Dear colleague,

In aluminium-doped silicon an interstitial iron ion either sits beside an aluminium acceptor or wanders among the remaining interstitial sites. If iron is much scarcer than aluminium, counting the places for one ion, each weighted by its Boltzmann factor, gives the equilibrium paired fraction.

\textbf{Premises.} Unpaired iron is $\mathrm{Fe}_i^{+}$. Every aluminium atom is an immobile, ionised acceptor $\mathrm{Al}_s^{-}$, so a pair is neutral. Let $N_s$ be the density of all interstitial sites and $N_A$ that of the acceptors. Each acceptor has $Z$ equivalent pair sites, which belong to the $N_s$ and are not shared with another acceptor. Iron has energy $-E_b$ on a pair site, with $E_b>0$, and energy zero on any other site. Its internal partition function is the same on both kinds of site. An acceptor binds at most one iron ion. The temperature $T$ is held until equilibrium is reached, and $k$ is Boltzmann's constant.

\textbf{One ion, one acceptor.} Take a cell with one acceptor and $M=N_s/N_A$ interstitial sites, and put one iron ion in it. There are two energy levels: the paired level with $Z$ states and the free level with $M-Z$ states. With the abbreviation $q=e^{-E_b/kT}$, the partition function is
\begin{equation}
\mathcal{Z}_1=(M-Z)+\frac{Z}{q}.
\label{part}
\end{equation}
The second term is the weight of the paired states. Its share of the sum is the paired fraction
\begin{equation}
\varphi=\frac{Z/q}{M-Z+Z/q}
=\frac{1}{1+\left(\frac{M}{Z}-1\right)q}.
\label{exact}
\end{equation}
If the crystal contains many such cells but still one iron ion, both terms of (\ref{part}) are multiplied by the number of cells. The fraction does not change.

\textbf{The general statement.} Replacing the number of free sites $M-Z$ by the number of all sites $M$ gives
\begin{equation}
f=\frac{1}{1+\dfrac{N_s}{Z N_A}\,e^{-E_b/kT}} .
\label{general}
\end{equation}
The price of this replacement follows from the reciprocals, since $1/f-1/\varphi=q$. Multiplication by $\varphi$ gives
\begin{equation}
\frac{\varphi-f}{f}=q\,\varphi .
\label{error}
\end{equation}
Because $\varphi<1$, the relative difference is below $q$. By (\ref{exact}) it is also below $Z/(M-Z)$. Formula (\ref{general}) therefore holds for one ion if either $E_b\gg kT$ or $ZN_A\ll N_s$; the two conditions need not be met together.

\textbf{Three sites.} The difference is easiest to see in a cell with $M=3$ and $Z=1$. Here $\varphi=1/(1+2q)$, while (\ref{general}) gives $f=1/(1+3q)$. Without binding, $q=1$, and the ion visits all three sites equally often: $\varphi=1/3$, but $f=1/4$. The general formula has counted the pair site a second time, as a free one. With binding, the extra site carries the weight $q$ relative to a pair site, which is why (\ref{error}) contains this factor.

\textbf{Numbers at 100 $^\circ$C.} Take an acceptor density of $10^{16}\ \mathrm{cm^{-3}}$. For the model I assume $N_s=5 \times 10^{22}\ \mathrm{cm^{-3}}$, $Z=4$ and $E_b=0.5$ eV. The fractions below are thus results of this model, not measured properties of the Fe--Al pair. The cell has $M=5.00 \times 10^{6}$ sites, and the Boltzmann factor is $q=1.77 \times 10^{-7}$. The large number of free sites competes with the small $q$:
\begin{equation}
\frac{N_s}{ZN_A}\,q=0.221,
\qquad f=0.819.
\end{equation}
The closed form (\ref{exact}) gives $\varphi=0.819$. By (\ref{error}) the two differ by the relative amount $1.45 \times 10^{-7}$. In the three-site cell at the same temperature and binding energy, the relative difference is $1.77 \times 10^{-7}$.

\textbf{Why iron must be scarce.} Put a second iron ion into the cell with one acceptor. Either both ions are free, with $(M-Z)(M-Z-1)/2$ arrangements, or one is paired, with weight $(M-Z)Z/q$. The mean paired fraction per ion is
\begin{equation}
\varphi_2=\frac{Z/q}{M-Z-1+2Z/q}.
\label{two}
\end{equation}
For $M-Z>1$ this is below one half, however strong the binding, because one ion has no acceptor left. With the numbers above, $\varphi_2=0.450$ instead of $\varphi=0.819$.

For a large crystal with total iron density $[\mathrm{Fe}]$, let $x=e^{\mu/kT}$, where $\mu$ is the chemical potential of iron measured from the energy of a free site. A free site is occupied with probability $x/(1+x)$. An acceptor is paired with probability
\begin{equation}
\theta=\frac{Zx/q}{1+Zx/q}.
\end{equation}
The density of pairs is $N_A\theta$, and that of free iron is $(N_s-ZN_A)\,x/(1+x)$. Their ratio is
\begin{equation}
\frac{[\mathrm{FeAl}]}{[\mathrm{Fe}_i^{+}]}
=\frac{ZN_A}{(N_s-ZN_A)\,q}\,(1-\theta)(1+x).
\end{equation}
Inserting $x=q\theta/[Z(1-\theta)]$ turns this into
\begin{equation}
\frac{[\mathrm{FeAl}]}{[\mathrm{Fe}_i^{+}]}
=\frac{\varphi}{1-\varphi}
\left[1-\theta\left(1-\frac{q}{Z}\right)\right].
\label{bulk}
\end{equation}
There cannot be more pairs than iron ions, so $\theta\le[\mathrm{Fe}]/N_A$. For $N_A\gg[\mathrm{Fe}]$ the bracket tends to one, and the crystal has the paired fraction of the one-ion cell.

As a check, take $[\mathrm{Fe}]=10^{14}\ \mathrm{cm^{-3}}$, which is 1 per cent of $N_A$. Solving the balance of free and paired iron for $x$ gives a paired fraction of $0.8180$, compared with $\varphi=0.8192$ for a single ion.

\textbf{Two uses for your measurement.} First, if $N_s>ZN_A$, (\ref{general}) predicts that half of the iron is paired at
\begin{equation}
T_{1/2}=\frac{E_b}{k\ln\left[N_s/(ZN_A)\right]} .
\label{half}
\end{equation}
With the assumed parameters this is 140 $^\circ$C. Since $N_A$ stands in the denominator inside the logarithm, heavier doping raises $T_{1/2}$.

The drop in the paired fraction with rising temperature moves to higher temperatures as the doping increases. The curves show $f$ from (\ref{general}) for three acceptor densities, with $E_b=0.5$ eV, $N_s=5 \times 10^{22}\ \mathrm{cm^{-3}}$ and $Z=4$ held fixed. Each crosses the horizontal line at its own $T_{1/2}$.

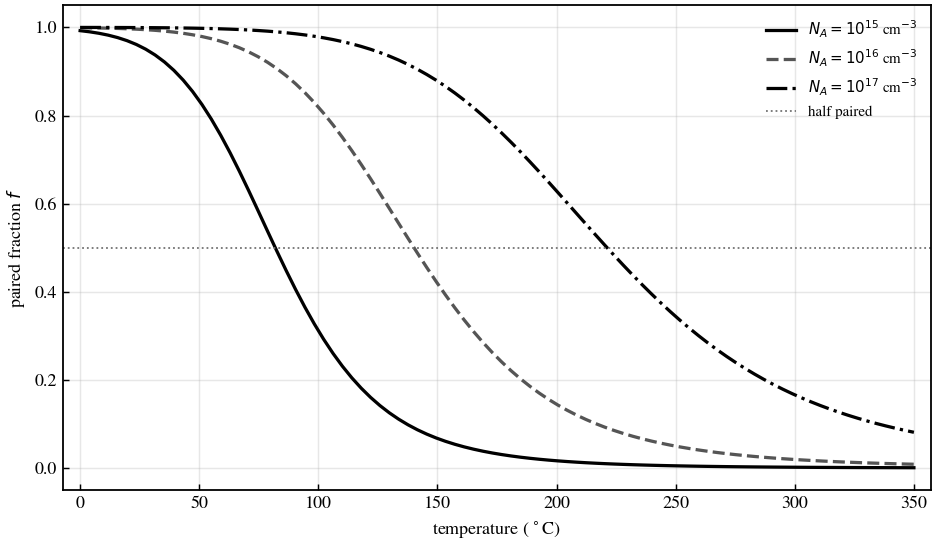

Second, a paired fraction $f$ measured at one temperature gives the binding energy
\begin{equation}
E_b=kT\ln\left[\frac{N_s}{ZN_A}\,\frac{f}{1-f}\right].
\label{invert}
\end{equation}
This value depends on the assumed site count: doubling $N_s/Z$ raises the inferred $E_b$ by $kT\ln 2$, which is 22.3 meV at 100 $^\circ$C. Measurements at several temperatures separate the two quantities. If $E_b$, $N_s$, $Z$ and $N_A$ do not vary with temperature, a plot of $\ln[f/(1-f)]$ against $1/T$ is a straight line. Its slope is $E_b/k$, and its intercept at $1/T=0$ is $\ln(ZN_A/N_s)$.

With best regards